# How the cracking threshold of a diamond grit on germanium responds to a change of conditions

Dear colleague,

In the model I set out here, a diamond grit drawn across germanium leaves a plastic groove below a certain load, and a groove with a crack above it. The question is how this threshold moves when one thing is changed: the toughness, stiffness or hardness of the surface, the sharpness of the grit, or a stress already present in the surface. I derive the threshold, predict each response by reasoning, and then calculate it.

## The threshold

Take the grit as a rigid cone with its axis normal to the surface and with half-angle $\psi$, measured from that axis. Represent the germanium by an isotropic half-space with Young's modulus $E$, hardness $H$ and fracture toughness $K_c$, all independent of contact size and sliding speed. The contact has radius $a$ at the level of the original surface, so the depth of cut is $h=a\cot\psi$. Hardness is the normal load $P$ divided by the projected area that carries it:

$$P=\alpha H a^2 . \tag{1}$$

I let the front half of the moving cone carry the load. The projected area is then a half disc, and $\alpha=\pi/2$.

The material pushed aside stays in a plastic zone, which wedges open a crack in a plane normal to the surface. The crack is a half-penny, a half disc of radius $c$ centred on the contact, so $c$ is also its depth. I represent the wedging by a pair of opening forces at the centre of the crack, proportional to $P$, and I leave the tangential force on the grit out of the crack's loading. A stress intensity factor has the dimension of force divided by length to the power $3/2$, and $c$ is the one length in this crack problem. Hence

$$K=\frac{\chi P}{c^{3/2}}, \tag{2}$$

with a dimensionless coefficient $\chi$. I assume that a starter crack is present, that it advances while $K>K_c$, and that (2) holds for all $c\ge a$. Since $K$ falls as the crack grows, the crack stops at

$$c=\left(\frac{\chi P}{K_c}\right)^{2/3}. \tag{3}$$

By convention, a contact counts as cracking when $c>a$. The contact radius grows as $P^{1/2}$ and the crack radius as $P^{2/3}$, so the crack overtakes the contact as the load rises. To find where, insert (1) into (2) and put $c=a$:

$$K(a)=S\sqrt a,\qquad S=\alpha\chi H . \tag{4}$$

Here $S$ is an effective opening stress. Setting $K(a)=K_c$ and using (1) gives the threshold size and load,

$$a^*=\left(\frac{K_c}{\alpha\chi H}\right)^2,\qquad P^*=\alpha H a^{*2}=\frac{K_c^4}{\alpha^3\chi^4H^3}, \tag{5}$$

and the threshold depth of cut is $h^*=a^*\cot\psi$. Dividing (3) by the contact radius from (1) gives

$$\frac ca=\left(\frac{P}{P^*}\right)^{1/6}, \tag{6}$$

so $c>a$ holds for $P>P^*$ and fails for $P<P^*$.

## What the coefficient $\chi$ contains

To predict a response from (5), we must know how $\chi$ changes along with the parameter we vary. The cone displaces a volume $V\propto a^3\cot\psi$. I assume that this volume is taken up in a plastic zone of radius

$$b\propto (E/H)^m\,V^{1/3},$$

where the exponent $m$ is a parameter of the model. The misfit strain of the zone is proportional to $V/b^3$. At fixed Poisson ratio, the elastic surroundings answer with a pressure proportional to $EV/b^3$. This pressure acts on a cross-section proportional to $b^2$, so the opening force scales as

$$\frac{EV}{b}\propto E^{1-m}H^m a^2(\cot\psi)^{2/3}.$$

Dividing by the load (1) gives

$$\chi=\xi\left(\frac EH\right)^{1-m}(\cot\psi)^{2/3}, \tag{7}$$

where $\xi$ collects the constant factors. The contact radius has cancelled, so $\chi$ and $S$ are independent of the size of the contact. I assume $m$ = 0.5 unless I say otherwise. Then $S=\alpha\xi(EH)^{1/2}(\cot\psi)^{2/3}$, and (5) becomes

$$a^*=\frac{K_c^2(\tan\psi)^{4/3}}{\alpha^2\xi^2EH},\qquad h^*=\frac{K_c^2(\tan\psi)^{1/3}}{\alpha^2\xi^2EH},\qquad P^*=\frac{K_c^4(\tan\psi)^{8/3}}{\alpha^3\xi^4E^2H}. \tag{8}$$

## The reference state

For the stiffness I use the compiled elastic constants of germanium (Råsander 2015): $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa. The bulk modulus is $B=(C_{11}+2C_{12})/3$. For the shear modulus $G$ of the isotropic model I take the arithmetic mean of the Voigt and Reuss averages,

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

This gives $E=9BG/(3B+G)$ = 132 GPa.

The remaining parameters are assumed: $H$ = 8 GPa, $K_c$ = 0.6 MPa m$^{1/2}$, $\xi$ = 0.03 and $\psi$ = 60°. The thresholds that follow therefore belong to the model, and are not measured properties of germanium. Equations (7) and (4) give $\chi$ = 0.0845 and $S$ = 1.06 GPa. The threshold lies at a contact radius of 319 nm, a depth of cut of 184 nm and a load of 1.28 mN on one grit.

## The responses by reasoning

Each prediction follows the same two steps, $a^*=(K_c/S)^2$ and $P^*=\alpha Ha^{*2}$. A small fractional change in $K_c/S$ is doubled in the size and quadrupled in the load. A change of hardness enters the load once more, through the contact pressure.

**A tougher surface.** The opening stress stays the same while the resistance rises. Because $K(a)$ grows as $\sqrt a$, the contact must grow by the square of the toughness ratio to catch up. Size and depth rise as $K_c^2$, and the load rises as $K_c^4$.

**A stiffer surface.** At fixed hardness, a stiffer solid takes up the same displaced volume in a larger plastic zone. For our $m=1/2$, the pressure $EV/b^3$ falls as $E^{-1/2}$, but the cross-section on which it acts grows as $E$, so the opening force, and with it $S$, rises as $E^{1/2}$. The threshold falls: size and depth as $1/E$, the load as $1/E^2$.

**A harder surface.** Two effects compete. A harder solid confines the displaced volume to a smaller zone, so $S$ rises as $H^m$ and $a^*$ falls as $H^{-2m}$. But a contact of given size now carries more load, in proportion to $H$. Together they give

$$P^*\propto H^{1-4m}.$$

The threshold load falls with hardness if $m>1/4$. For our $m=1/2$, size, depth and load all fall as $1/H$. The factor $H^{-3}$ displayed in (5) is the response at fixed $\chi$, which by (7) corresponds to $m=1$.

**A blunter grit.** At the same contact radius, a wider cone displaces less material, and $S$ falls as $(\tan\psi)^{-2/3}$. The size rises as $(\tan\psi)^{4/3}$ and the load as $(\tan\psi)^{8/3}$. A wider cone also reaches less deep at a given radius, which removes one power of $\tan\psi$ and leaves $h^*\propto(\tan\psi)^{1/3}$. Expect a large gain in load and a much smaller gain in depth.

**A stress in the surface.** Let a stress $\sigma$, positive in tension, act normal to the crack plane and be uniform over the depth of the crack. I assume that it leaves $H$ and $\chi$ unchanged. Tension helps the wedge and should lower the threshold, while compression opposes the wedge and should raise it. In linear elasticity the two stress intensity factors add:

$$K=\frac{\chi P}{c^{3/2}}+\Omega\,\sigma\sqrt c . \tag{9}$$

For $\Omega$ I assume $2/\sqrt\pi$, the value for a penny crack in an unbounded solid. At $c=a$ both terms are proportional to $\sqrt a$, so the stress replaces $S$ by $S(1+s)$, with $s=\Omega\sigma/S$. Therefore

$$\frac{a^*(\sigma)}{a^*(0)}=\frac{1}{(1+s)^2},\qquad \frac{P^*(\sigma)}{P^*(0)}=\frac{1}{(1+s)^4}. \tag{10}$$

I use (10) for $-1<s<3$. The upper bound comes from the slope of (9) at $c=a$, which is $S(s-3)/(2\sqrt a)$: for $s<3$ it is negative, and the crack at threshold is stable. At the lower bound the threshold diverges. For $s\le-1$, (9) gives $K\le S\sqrt c\,(a^2/c^2-1)\le0$ for every $c\ge a$, so no load drives a crack beyond the contact. In the reference state this takes a compression of $S/\Omega$ = 941 MPa.

## The responses by calculation

Logarithmic differentiation of (8) and (10) about the unstressed state collects the predictions for the load. To first order, with $\delta\psi$ in radians,

$$\frac{\delta P^*}{P^*}=4\frac{\delta K_c}{K_c}-2\frac{\delta E}{E}-\frac{\delta H}{H}+\frac{16\,\delta\psi}{3\sin2\psi}-4s . \tag{11}$$

Now make finite changes, one at a time. Raise $K_c$, $E$ or $H$ by 20%, open the cone to a half-angle of 70°, or apply a stress of 100 MPa in either sense, for which $|s|$ = 0.106. The ratios in the table are new values divided by reference values, from (8) and (10).

| Change | Ratio of $a^*$ | Ratio of $h^*$ | New $P^*$ (mN) | Change of $P^*$ in full (%) | Change of $P^*$ from (11) (%) |
|---|---|---|---|---|---|
| Tougher | 1.44 | 1.44 | 2.65 | +107 | +80 |
| Stiffer | 0.833 | 0.833 | 0.888 | −30.6 | −40 |
| Harder | 0.833 | 0.833 | 1.07 | −16.7 | −20 |
| Blunter | 1.85 | 1.17 | 4.38 | +242 | +107 |
| Compression | 1.25 | 1.25 | 2.00 | +56.7 | +42.5 |
| Tension | 0.817 | 0.817 | 0.854 | −33.2 | −42.5 |

Each sign agrees with the reasoning. For these finite steps, the first-order formula understates each gain and overstates each loss. Compression adds more to the threshold load than an equal tension takes away.

The ranking depends on which threshold you measure. Of these changes, blunting gives the largest gain in load, and toughening gives the largest gain in depth. The hardness row shows the weight of (7): the load is multiplied by 0.833, whereas holding $\chi$ fixed would multiply it by 0.579.

The relative changes in the first four rows are independent of $\xi$ and of the reference values of $H$ and $K_c$, because these cancel from ratios of (8). Those in the two stress rows depend on the assumed parameters through $S$.

## The crack depth above the threshold

Once the grit cracks the unstressed surface, the response of the crack depth depends on what your machine holds fixed. At fixed load, (3) and (7) give

$$c\propto K_c^{-2/3}\,(E/H)^{1/3}\,(\tan\psi)^{-4/9}\,P^{2/3}. \tag{12}$$

At fixed depth of cut the load adjusts to $P=\alpha Hh^2\tan^2\psi$, and instead

$$c\propto K_c^{-2/3}\,(EH)^{1/3}\,(\tan\psi)^{8/9}\,h^{4/3}. \tag{13}$$

The exponents of hardness and of $\tan\psi$ change sign between the two. Take a load of 10 mN, which in the reference state gives a depth of cut of 515 nm, a contact radius of 892 nm and a crack depth of 1260 nm. This load and this depth exceed the thresholds for all four changes below.

| Change | Ratio of $c$ at fixed load | Ratio of $c$ at fixed depth of cut |
|---|---|---|
| Tougher | 0.886 | 0.886 |
| Stiffer | 1.06 | 1.06 |
| Harder | 0.941 | 1.06 |
| Blunter | 0.815 | 1.51 |

A lower threshold thus need not mean a deeper crack. Hardening lowers $P^*$ and yet shortens the crack at fixed load, because the contact shrinks as $H^{-1/2}$, faster than the crack, which shrinks as $H^{-1/3}$. Conversely, blunting raises $h^*$ and yet deepens the crack at fixed depth of cut, because the load on the grit is multiplied by 2.52.

## Telling toughness from stress

By (8) and (10), a compression of 157 MPa gives the same threshold size, depth and load as the rise in toughness in the tables. To separate the two causes, measure cracks above the threshold. Setting $K=K_c$ in (9) and rearranging gives

$$\frac{P}{c^{3/2}}=\frac{K_c}{\chi}-\frac{\Omega\sigma}{\chi}\sqrt c . \tag{14}$$

At 10 mN the toughened surface has a crack depth of 1110 nm, while the root of (14) for the compressed surface is smaller, 1050 nm. If you plot $P/c^{3/2}$ against $\sqrt c$ for a series of loads with one grit, the model predicts a straight line. A rise in toughness lifts that line and leaves it horizontal; a compression keeps its intercept and gives it a positive slope.

The ratio $P/c^{3/2}$ from (14) is plotted against $\sqrt c$ for the reference surface, for one tougher by 20% and for one under a compression of 157 MPa, all with $\chi$ = 0.0845. The lines of the tougher and the compressed surface cross at their shared threshold, $c=a^*$ = 459 nm, and move apart as the crack deepens. Each line describes cracks only to the right of its own threshold; to the left it is extended to show the intercept $K_c/\chi$.

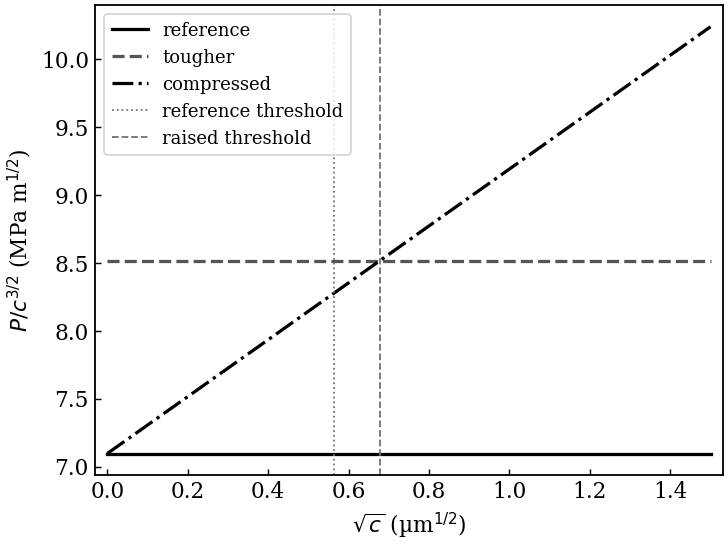

